## Appendix: Surface excitation parameter from a one-mode model

### Premises and the surface mode

A jellium metal fills $z<0$ and vacuum fills $z>0$, with a sharp boundary between them. An electron crosses the boundary at constant velocity $v$, at an angle $\theta$ to the surface normal, on a straight path that starts deep inside and ends far outside. Its speed is nonrelativistic and its recoil is left out. The surface plasmons start in their ground state, are undamped and have no dispersion. Retardation is left out. SI units are used, with $K=e^2/(4\pi\varepsilon_0)$. The surface excitation parameter $P_s$ is the mean number of surface plasmons left behind by one crossing; bulk plasmons are not counted in it.

With the jellium permittivity $\varepsilon=1-\omega_p^2/\omega^2$, the surface response to an outside charge is

$$\frac{\varepsilon-1}{\varepsilon+1}=\frac{\omega_s^2}{\omega_s^2-\omega^2},\qquad \omega_s=\frac{\omega_p}{\sqrt2}.$$

This is the response of an oscillator of frequency $\omega_s$ with static strength 1, for each wavevector $\mathbf q$ in the surface plane. The charge of the mode sits on the boundary, so its potential obeys Laplace's equation on either side and varies as $e^{-q|z|}$.

The static limit fixes the coupling. Let $J(q)\,dq$ be the sum of the squared coupling energies of all modes with wavenumber between $q$ and $q+dq$. An electron held at $z>0$ displaces these oscillators and lowers the energy by $\int J e^{-2qz}dq/(\hbar\omega_s)$. Static strength 1 at every $q$ means that this equals the image energy, resolved in $q$:

$$\frac{K}{4z}=\frac K2\int_0^\infty e^{-2qz}\,dq .$$

Hence $J=K\hbar\omega_s/2$, independent of $q$.

### One mode, solved in closed form

Take normal emission, $\theta=0$, and keep a single mode with

$$q_0=\frac{\omega_s}{v},\qquad g^2=J\,\Delta q,\qquad \Delta q=\frac{\pi\omega_s}{v}.$$

The width $\Delta q$ is the share of the continuum assigned to this mode; the comparison below derives it. The Hamiltonian is

$$H=\hbar\omega_s b^\dagger b+g\,e^{-q_0v|t|}\,(b+b^\dagger).$$

Heisenberg's equation shows that $b\,e^{i\omega_s t}$ changes over the whole crossing by the number

$$\beta=-\frac{ig}{\hbar}\int_{-\infty}^{\infty}e^{-q_0v|t|}e^{i\omega_st}dt=-\frac{ig}{\hbar}\,\frac{2q_0v}{q_0^2v^2+\omega_s^2}=-\frac{ig}{\hbar\omega_s}.$$

The ground state therefore becomes a coherent state of amplitude $\beta$, up to its free phase. Its mean number of quanta is

$$|\beta|^2=\frac{g^2}{\hbar^2\omega_s^2}=\frac{\pi K}{2\hbar v}=\frac{\pi e^2}{2(4\pi\varepsilon_0)\hbar v}=P_s .$$

The frequency has cancelled, because $J$ and $\Delta q$ each carry one factor $\omega_s$. The probability of $n$ losses is $p_n=e^{-P_s}P_s^n/n!$, so the no-loss probability is $e^{-P_s}$.

### Numbers at normal emission

Consider a thick metal wiring film, modelled as a jellium half-space with an assumed electron density of 180 nm$^{-3}$. The emitted electron has a kinetic energy $E$ of 1000 eV.

- The speed is 1.88 × 10⁷ m/s.
- The surface plasmon energy $\hbar\omega_s$ is 11.1 eV.
- The decay length $1/q_0=v/\omega_s$ is 1.11 nm.
- The coupling energy $g$ is 4.77 eV.
- The surface excitation parameter is $P_s=$ 0.183.
- The probabilities of no loss, one loss and more than one loss are 0.833, 0.153 and 0.0149.

The assumed density enters $\omega_s$, the decay length and $g$, but drops out of $P_s$ and of the loss probabilities.

### Comparison with the continuum at normal emission

With all modes kept, the mean numbers add:

$$P_s=\int_0^\infty dq\,\frac{J}{\hbar^2}\,\frac{4q^2v^2}{(q^2v^2+\omega_s^2)^2}
=\frac{2K}{\hbar v}\int_0^{\pi/2}\sin^2\!\alpha\,d\alpha=\frac{\pi K}{2\hbar v},$$

where $q=(\omega_s/v)\tan\alpha$. The one-mode model is the midpoint rule for the $\alpha$ integral: one point at $\alpha=\pi/4$ with width $\pi/2$. There $dq=(\omega_s/v)\,d\alpha/\cos^2\alpha$ gives the width $\Delta q=\pi\omega_s/v$ used above.

The midpoint rule has no error here for any number $N$ of modes. Its points $\alpha_j=(2j-1)\pi/(4N)$ are symmetric about $\pi/4$, and $\sin^2\alpha+\sin^2(\pi/2-\alpha)=1$, so the mean value of $\sin^2\alpha_j$ is $1/2$. The couplings and mean numbers are

$$\frac{g_j}{\hbar\omega_s}=\sqrt{\frac{P_s}{2N}}\,\frac1{\cos\alpha_j},\qquad \bar n_j=\frac{2P_s}{N}\sin^2\alpha_j .$$

| $N$ | $j$ | $q_jv/\omega_s$ | $g_j/(\hbar\omega_s)$ | $\bar n_j$ |
|---|---|---|---|---|
| 1 | 1 | 1 | 0.428 | 0.183 |
| 2 | 1 | 0.414 | 0.232 | 0.0268 |
| 2 | 2 | 2.41 | 0.559 | 0.156 |

For $N=2$ the sum is 0.183, equal to the one-mode value. The modes are independent and share one frequency, so their Poisson distributions combine into a Poisson distribution of mean $P_s$. The no-loss factor $e^{-P_s}$ thus holds for the continuum as well.

The single mode is matched to one speed. If $q_0$ and $g$ are kept fixed and the speed is doubled, the pulse formula gives $\frac{16}{25}$ of the original mean number, whereas the continuum gives $\frac12$. The $1/v$ law follows when $q_0$ and $\Delta q$ are chosen anew at each speed, as their definitions require.

Keeping $q_0$ and $g$ fixed while the speed changes gives the one-mode curve in the figure, plotted with the continuum result at normal emission; the mode is matched at 1000 eV, and both mean numbers are divided by their common value there. The curves meet at the matched speed, where the fixed mode has its maximum while the continuum value keeps falling. Over the range shown, the fixed mode gives too few plasmons at lower speeds and too many at higher ones.

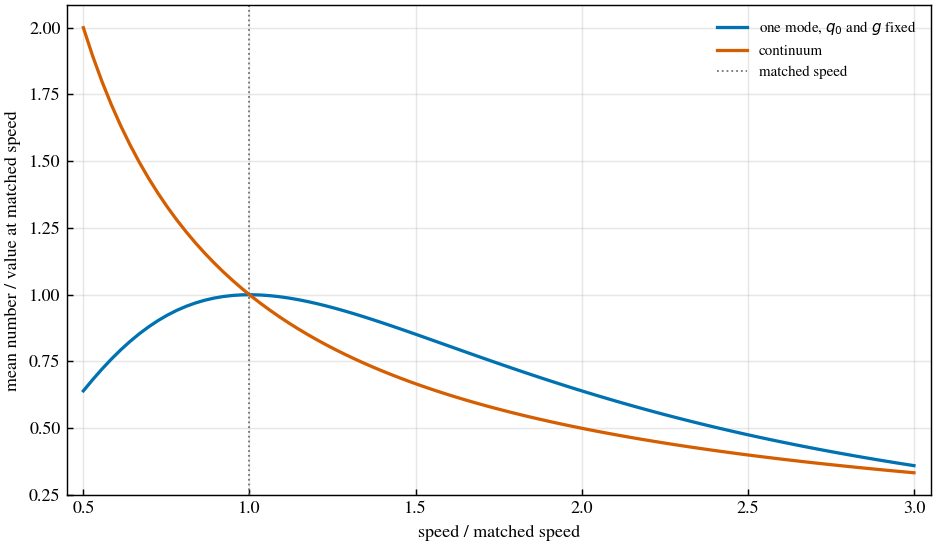

### Oblique crossing

Let $v_z=v\cos\theta$ with $0\le\theta<\pi/2$, and let $\varphi$ be the angle between $\mathbf q$ and the velocity component along the surface. In the electron's frame the mode frequency becomes $\omega_s-qv\sin\theta\cos\varphi$. With $u=\omega_s/(qv_z)$ the sum over modes is

$$P_s=\frac{2K}{\hbar v_z}\int_0^{2\pi}\frac{d\varphi}{2\pi}\int_0^\infty\frac{du}{[1+(u-\tan\theta\cos\varphi)^2]^2}.$$

Replacing $\varphi$ by $\varphi+\pi$ is the same as reversing the sign of $u$. The double integral is therefore half the $\varphi$ average of the integral over all real $u$. A shift of $u$ removes $\tan\theta\cos\varphi$ from that integral, which equals $\pi/2$. The result is

$$P_s=\frac{\pi e^2}{2(4\pi\varepsilon_0)\hbar v\cos\theta}=\frac{\pi}{2\cos\theta}\sqrt{\frac{E_R}{E}},$$

where $E=mv^2/2$ and $E_R=mK^2/(2\hbar^2)$ is the Rydberg energy, 13.6 eV. At $\theta=0$ this is the one-mode result. At $\theta=\pi/3$ the model film has $P_s=$ 0.366 and a no-loss factor of 0.693.

### Reach on both sides of the boundary

At normal emission the integrand of the $q$ integral has its maximum at $q=\omega_s/v$, the wavenumber of the single mode. The potential of that mode falls to $1/e$ at a distance $v/\omega_s$ from the boundary, in the metal and in the vacuum alike.

The time integral splits into an inner part $1/(qv+i\omega_s)$ and an outer part $1/(qv-i\omega_s)$. The squared modulus of each is $1/(q^2v^2+\omega_s^2)$, which contributes

$$\frac{J}{\hbar^2}\int_0^\infty\frac{dq}{q^2v^2+\omega_s^2}=\frac{\pi K}{4\hbar v}=\frac{P_s}{2}.$$

The interference term is proportional to $(q^2v^2-\omega_s^2)/(q^2v^2+\omega_s^2)^2$. It vanishes at $q=q_0$ in the one-mode model and integrates to zero over the continuum. In both descriptions the inner and outer parts of the path contribute $P_s/2$ each.